In diffusion Monte Carlo with a nonlocal pseudopotential, part of the potential can act by moving an electron to another point on a sphere around its ion. Here $M$ identical, non-interacting fragments hold one electron each, on a six-point lattice model with a positive trial function. In each time step $\tau$, the algorithm draws at most one such move for the whole system. Everything else is propagated without time-step error, so any dependence on $\tau$ comes from these moves.

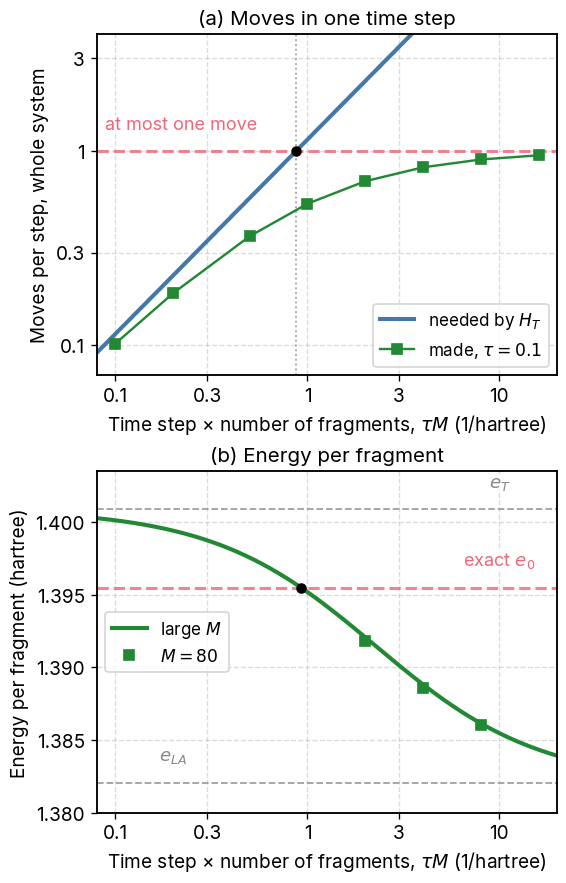

The Hamiltonian $H_T$ keeps the negative nonlocal elements as moves and turns the positive ones into a local potential. The locality approximation (LA) turns both into potentials. Their ground-state energies per fragment are $e_T$ and $e_{LA}$; the exact one is $e_0$.

**Problem.** Find the move rate of one fragment, explain the green squares in panel (a), relate them to the energy, and choose a time step for $M=80$ that keeps the energy within 0.001 hartree of $e_T$.

**Step 1: the rate.** The blue line is the demand of $H_T$: $\tau M\bar V$ moves per step, where $\bar V$ is the mean rate for one fragment. At the black dot in panel (a) this demand equals one move, so $\bar V$ is the reciprocal of the dot's horizontal position. This gives $\bar V\approx1.1$ hartree.

**Step 2: the supply.** "Stay" has relative weight 1 and "move" has relative weight $\tau M\bar V$, if fluctuations of the rate are ignored. Normalizing the probabilities gives

$$n_{\rm made}\approx\frac{\tau M\bar V}{1+\tau M\bar V}.$$

At $\tau M=1$ this is $1.1/2.1\approx0.52$; at $\tau M=8$ it is $8.8/9.8\approx0.90$. Check both against the squares. The rate found from the blue line alone accounts for the bend of the green one. The shortage starts well before the ceiling is reached, because the fraction of needed moves that is made is

$$f\approx\frac{1}{1+\tau M\bar V}.$$

**Step 3: the energy.** Making all the needed moves gives $e_T$; making a vanishing fraction gives $e_{LA}$. For large $M$, the correction that turns the LA Hamiltonian into $H_T$ is scaled by roughly $f$. At $\tau M=1$, $f\approx0.48$, and interpolating in proportion between the grey lines in panel (b) would give

$$1.382+0.48\times0.019\approx1.391\ \text{hartree}.$$

Now find the green curve at $\tau M=1$. It lies clearly higher, almost on the pink line. The reason is variational: for any fixed state, the energy is linear in $f$, and the ground-state energy is the minimum over all states. A minimum of straight lines is concave, so it lies on or above the chord between its endpoints. Half the moves therefore recover more than half of the energy difference.

**Step 4: the time step.** The black dot in panel (b) marks agreement with $e_0$, but this is a cancellation: localizing the positive elements raises the energy above $e_0$, and the missing moves lower it again. Reducing $\tau$ from there takes the energy away from the exact value, towards $e_T$. That limit is the useful target because $e_T$ is an upper bound to $e_0$.

The tolerance therefore has to be measured from the upper grey line, at about 1.401 hartree. The curve is still within 0.001 hartree of it at $\tau M\approx0.1$, near the left edge. For 80 fragments,

$$\tau\approx\frac{0.1}{80}\approx0.0013\ \text{hartree}^{-1}.$$

The squares in panel (b), calculated for $M=80$ at larger time steps, lie close to the large-$M$ curve, which supports using it for this size.

**Step 5: scaling up.** Since the horizontal axis is a product, doubling the number of fragments means halving $\tau$ to stay at the same place on the curve. The number of steps per unit of projection time then doubles, even though the fragments do not interact.

The remedy is to offer a move to each electron in turn. The ceiling in panel (a) then rises from one move per step to $M$, and supply grows with demand. A time-step error remains, but for these separate fragments its size per fragment no longer depends on $M$.